# Fractional charge of a twisted mass: the Goldstone–Wilczek formula

## Premises

Consider non-interacting fermions of one species on an infinite line, with the single-particle Hamiltonian

$$H=\sigma_x p+M(x)\left[\cos\theta(x)\,\sigma_z+\sin\theta(x)\,\sigma_y\right],\qquad p=-i\frac{d}{dx}. \tag{1}$$

The Pauli matrices have their standard form, with $\sigma_x\sigma_y=i\sigma_z$. We set $\hbar$ and the velocity $v$ equal to 1, so that $M$ is both an energy and an inverse length. The background is static, $M>0$, and both $M$ and $\theta$ approach constants exponentially as $x\to\pm\infty$. The limiting angles are $\theta_\pm$, and $\Delta\theta=\theta_+-\theta_-$.

The vacuum is the state in which all negative-energy levels are filled; we suppose that no level lies at zero. With $P$ the projector on the filled levels, the vacuum number density and the particle number are

$$\rho(x)=\operatorname{tr}\langle x|P-P_0|x\rangle,\qquad Q=\int_{-\infty}^{\infty}\rho\,dx. \tag{2}$$

Here $\operatorname{tr}$ runs over the spinor index, and $P_0$ belongs to a uniform background. Both terms are evaluated with the same wave-number cutoff, which is removed after the subtraction. For electrons the electric charge is $-eQ$, with $e>0$.

## The uniform background

For constant $\theta$, the unitary matrix $U=e^{i\theta\sigma_x/2}$ commutes with $\sigma_x p$ and obeys

$$U\sigma_zU^\dagger=\cos\theta\,\sigma_z+\sin\theta\,\sigma_y. \tag{3}$$

A constant angle can therefore be rotated away without changing the spinor trace in (2). At $\theta=0$, a plane wave of wave number $k$ has the Hamiltonian $k\sigma_x+M\sigma_z$, whose eigenvalues $\pm E_k$ and projectors are given by

$$E_k=\sqrt{k^2+M^2},\qquad P_\pm(k)=\tfrac12\left(1\pm\mathbf n\cdot\boldsymbol\sigma\right),\qquad \mathbf n=\frac{(k,0,M)}{E_k}. \tag{4}$$

Since $\operatorname{tr}P_-(k)=1$, each $k$ supplies one filled state whatever the values of $M$ and $\theta$. All uniform backgrounds thus have the same density, and any of them can serve as the reference in (2).

## The density of a slowly varying background

Assume now that the background varies slowly on the length $1/M$, so that $|\theta'|\ll M$ and $|M'|\ll M^2$, and that $\rho$ can be expanded in derivatives of the background. The term without derivatives vanishes by the preceding result. To first order,

$$\rho=A\,\theta'+B\,M'. \tag{5}$$

By (3), $A$ and $B$ do not depend on $\theta$. They can therefore be found from the linear response to a weak, long-wavelength disturbance of the uniform state with $\theta=0$. The disturbance changes the Hamiltonian by $V=M\,\delta\theta\,\sigma_y+\delta M\,\sigma_z$.

A Fourier component $V_qe^{iqx}$ connects $k$ with $k'=k+q$. In first-order perturbation theory, admixtures of filled states to one another cancel in $P$. Admixtures of empty states to filled ones have the energy denominator $-(E_k+E_{k'})$. Adding the changes of the kets and of the bras in $P$ gives

$$\delta P(k',k)=-\frac{P_+(k')V_qP_-(k)+P_-(k')V_qP_+(k)}{E_k+E_{k'}},\qquad \rho_q=\int\frac{dk}{2\pi}\operatorname{tr}\delta P(k+q,k). \tag{6}$$

Insert (4), writing $\mathbf n'$ for the unit vector at $k'$. The terms linear in $\mathbf n$ or $\mathbf n'$ cancel between the two products. With $\operatorname{tr}\sigma_a=0$ and $\operatorname{tr}\sigma_a\sigma_b\sigma_c=2i\epsilon_{abc}$, what remains is

$$\operatorname{tr}\left[P_+(k')\sigma_aP_-(k)+P_-(k')\sigma_aP_+(k)\right]=-\tfrac12\operatorname{tr}\left[(\mathbf n'\cdot\boldsymbol\sigma)\,\sigma_a\,(\mathbf n\cdot\boldsymbol\sigma)\right]=-i\,(\mathbf n\times\mathbf n')_a. \tag{7}$$

Both unit vectors lie in the $xz$ plane, so their cross product points along $y$, with component $Mq/(E_kE_{k'})$. The perturbation $\delta M\,\sigma_z$ consequently induces no density, and $B=0$. The perturbation of the angle gives

$$\rho_q=iq\,\delta\theta_q\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,\frac{M^2}{E_kE_{k+q}\,(E_k+E_{k+q})}. \tag{8}$$

The integrand falls as $|k|^{-3}$, so the cutoff can be removed. The factor $iq\,\delta\theta_q$ is the Fourier component of $\theta'$, and $A$ is the value of the integral at $q=0$. Using $d(k/E_k)/dk=M^2/E_k^3$,

$$A=\frac1{4\pi}\int_{-\infty}^{\infty}\frac{M^2\,dk}{E_k^3}=\frac1{4\pi}\left[\frac{k}{E_k}\right]_{-\infty}^{\infty}=\frac1{2\pi}.$$

The mass has dropped out, and we obtain the Goldstone–Wilczek density

$$\boxed{\rho(x)=\frac{\theta'(x)}{2\pi}} \tag{9}$$

to first order in derivatives. The sign belongs to the orientation chosen in (1): reversing the sign of the $\sigma_y$ term replaces $\theta$ by $-\theta$ and reverses $\rho$.

## The total charge of an arbitrary profile

Stretching a profile by a factor $\lambda$ multiplies the integral of a term containing $j$ derivatives by $\lambda^{1-j}$. In the limit of slow variation, the integral of (9) is therefore the whole particle number, $Q=\Delta\theta/2\pi$, with $\theta$ followed continuously along the line.

Let $H$ now have a profile that need not be slow, and let $H_{\rm ref}$ have a slow profile with the same limits. Join them by

$$H_s=(1-s)H_{\rm ref}+sH,\qquad 0\le s\le1.$$

The difference $H-H_{\rm ref}$ is localised. The continua, which are fixed by the limits at infinity, stay in place as $s$ changes, while discrete levels may move through the gap.

As long as no level crosses zero, $P$ depends smoothly on $s$. Differentiating $P^2=P$ gives $\dot P=P\dot P+\dot PP$, and multiplying by $P$ on both sides gives $P\dot PP=0$. For a localised change and with the cutoff in place, the full trace $\operatorname{Tr}$ over position and spinor index exists and is cyclic. Hence

$$\frac{dQ}{ds}=\operatorname{Tr}\dot P=2\operatorname{Tr}\left(P\dot PP\right)=0.$$

When a level does cross zero, one normalised state enters or leaves $P$, and $Q$ jumps by $\pm1$. For any profile, then,

$$\boxed{Q=\frac{\theta_+-\theta_-}{2\pi}\pmod 1.} \tag{10}$$

Filling or emptying a bound level also changes $Q$ by an integer. The fractional part is thus fixed by the two limiting angles.

## A kink with a constant second mass

Take

$$H=\sigma_xp+m(x)\,\sigma_y+\varepsilon\,\sigma_z,\qquad m(\pm\infty)=\pm m_0,\qquad m_0>0,\quad\varepsilon>0. \tag{11}$$

This is (1) with $M\cos\theta=\varepsilon$ and $M\sin\theta=m$, so that $\Delta\theta=2\arctan(m_0/\varepsilon)$. Because $\sigma_z$ anticommutes with the other two terms,

$$H^2=(\sigma_xp+m\sigma_y)^2+\varepsilon^2\ge\varepsilon^2.$$

No level can cross zero while $m(x)$ is deformed into a slow profile. The integer left open in (10) therefore vanishes, and for any shape of the kink

$$\boxed{Q=\frac1\pi\arctan\frac{m_0}{\varepsilon}.} \tag{12}$$

The reversed kink carries $-Q$. As $\varepsilon\to0^+$, $Q$ tends to $1/2$.

For the profile $m=m_0\tanh m_0x$ we can also find the density without a derivative expansion. The eigenvalue equations for the spinor $(f,g)^T$ are

$$\varepsilon f-i(g'+mg)=Ef,\qquad -i(f'-mf)-\varepsilon g=Eg.$$

Setting $f=0$ gives a bound state with

$$E=-\varepsilon,\qquad g=\sqrt{m_0/2}\;\operatorname{sech}m_0x,$$

which is filled in the vacuum. For $f\ne0$, eliminating $g$ gives $-f''+(m^2+m')f=(E^2-\varepsilon^2)f$. Since $m^2+m'=m_0^2$ for this profile, $f$ is a plane wave, and $E=\pm E_k$ with $E_k^2=k^2+m_0^2+\varepsilon^2$. The negative-energy solutions, normalised to unit density at infinity, are

$$\psi_k=\sqrt{\frac{E_k-\varepsilon}{2E_k}}\begin{pmatrix}1\\ -\dfrac{k+im(x)}{E_k-\varepsilon}\end{pmatrix}e^{ikx},\qquad |\psi_k|^2=1-\frac{m_0^2\operatorname{sech}^2m_0x}{2E_k(E_k-\varepsilon)}.$$

The subtraction in (2) removes the 1. To sum the remainder, use $(E_k-\varepsilon)(E_k+\varepsilon)=k^2+m_0^2$ and, in the second of the resulting terms, substitute $u=k/E_k$:

$$\int_{-\infty}^{\infty}\frac{dk}{E_k(E_k-\varepsilon)}=\int_{-\infty}^{\infty}\frac{dk}{k^2+m_0^2}+\varepsilon\int_{-1}^{1}\frac{du}{m_0^2+\varepsilon^2u^2}=\frac{\pi+2\arctan(\varepsilon/m_0)}{m_0}.$$

Adding the bound state to the continuum, the latter with the measure $dk/2\pi$, gives

$$\rho(x)=\frac{m_0}{2}\operatorname{sech}^2(m_0x)\left[1-\frac12-\frac1\pi\arctan\frac{\varepsilon}{m_0}\right]=Q\,\frac{m_0}{2}\operatorname{sech}^2m_0x, \tag{13}$$

with $Q$ as in (12). The bound level contributes one particle, and the filled continuum loses $1-Q$ of a particle around the kink.

## Illustration: a trimerised chain

Consider spinless electrons on a chain of spacing $a$, with one electron per three sites. We restore $\hbar$ and $v$. The hopping amplitudes are prescribed:

$$(H\psi)_n=-t_n\psi_{n+1}-t_{n-1}\psi_{n-1},\qquad t_n=t-M\cos\left[\frac{2\pi}{3}\left(n+\frac12\right)+\theta\right], \tag{14}$$

where $M$ and $\theta$ are taken at the centre of each bond. Without modulation the band is $-2t\cos ka$. The Fermi points lie at $ka=\pm\pi/3$, at the energy $-t$, and the slope there has the magnitude $\hbar v=\sqrt3\,ta$.

Write $\psi_n=e^{i\pi n/3}R+e^{-i\pi n/3}L$ with slowly varying envelopes $R$ and $L$, and work to first order in $M/t$ and in gradients. Acting on $e^{-i\pi n/3}$, each of the two modulated bonds at site $n$ produces $\tfrac12Me^{i\theta}e^{i\pi n/3}$. The remaining terms vary as $(-1)^n$; they couple to the top of the band, $3t$ higher in energy, and shift the levels at second order. With energies measured from $-t$, the Hamiltonian for $(R,L)^T$ is

$$\begin{pmatrix}\hbar vp&Me^{i\theta}\\ Me^{-i\theta}&-\hbar vp\end{pmatrix}.$$

In the basis $f=(R+L)/\sqrt2$, $g=(R-L)/\sqrt2$, this is (1).

For $M=M_0$ and $\theta=\pm\pi/3$, the bonds repeat the pattern $t+M_0/2$, $t+M_0/2$, $t-M_0$, which groups the sites into trimers. The two signs give the same pattern displaced by one site. A wall from $\theta_-=-\pi/3$ to $\theta_+=\pi/3$ is realised by the solvable kink with

$$\varepsilon=\frac{M_0}{2},\qquad m_0=\frac{\sqrt3}{2}M_0,\qquad m(x)=m_0\tanh\frac x\xi,\qquad \xi=\frac{\hbar v}{m_0}=\frac{2ta}{M_0}.$$

Equation (12) gives $Q=(\arctan\sqrt3)/\pi=1/3$. By (13), the particle number within $|x|<X$ is

$$Q(X)=\tfrac13\tanh(X/\xi). \tag{15}$$

Take a model chain with the assumed parameters $t$ = 1 eV and $M_0$ = 0.25 eV, so that $\xi/a$ = 8. Let it have 122 sites, numbered from 1, and open ends, with $x=0$ at the central bond. Both ends then terminate in a complete trimer. Diagonalising (14) gives 41 levels below $-t$, and we fill them.

Let $\nu_n$ be the resulting occupation of the site at $x_n$. In a uniform domain any three consecutive sites hold one electron, so the lattice counterpart of (15) is

$$Q_{\rm lat}(X)=\sum_{|x_n|<X}\left(\frac{\nu_{n-1}+\nu_n+\nu_{n+1}}{3}-\frac13\right).$$

By the Hellmann–Feynman theorem, the weighted sum of occupations is the derivative of the total energy of the filled levels with respect to an on-site potential with the same weights. Evaluating it in this way gives the following comparison.

| Quantity | Dirac theory | Chain |
|---|---|---|
| Bound level, measured from $-t$ (eV) | -0.1250 | -0.1250 |
| Particle number for $X/a$ = 8 | 0.2539 | 0.2575 |
| Particle number for $X/a$ = 32 | 0.3331 | 0.3331 |

The wider window contains one third of an electron, to within one per cent. The wall therefore carries the electric charge $-e/3$ when its bound level is filled and $+2e/3$ when that level is emptied, while the reversed wall carries $+e/3$ in its vacuum state.

The half-width $X$ of the window decides how much of the wall's particle number is counted, as the plot of (15) shows for $t$ = 1 eV and $M_0$ = 0.25 eV. The curve rises over the length $\xi$, with $\xi/a$ = 8, and then levels off at $1/3$. The two chain values from the table lie close to it, one on the rise and one on the plateau.

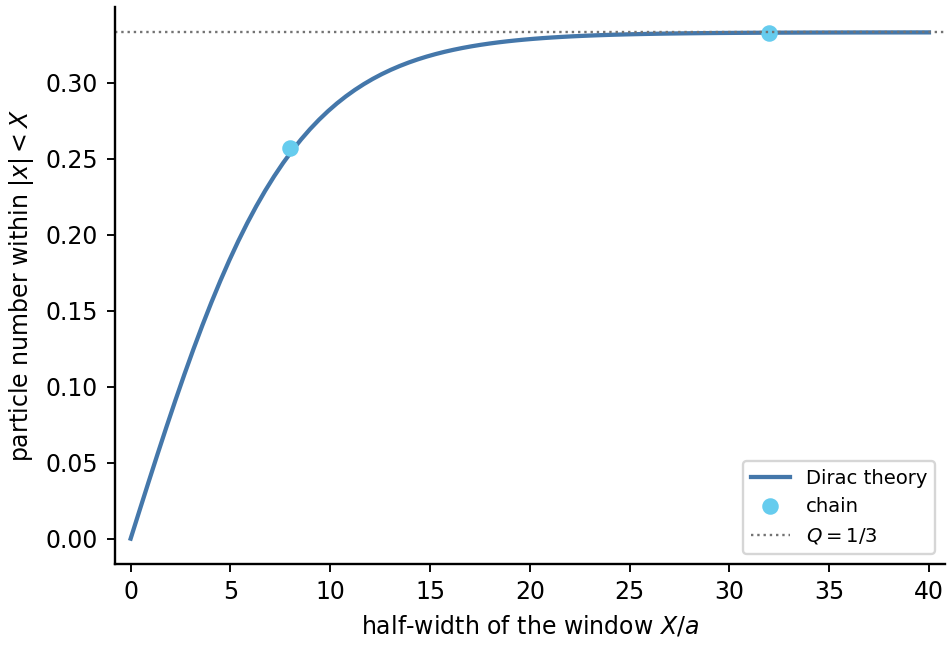

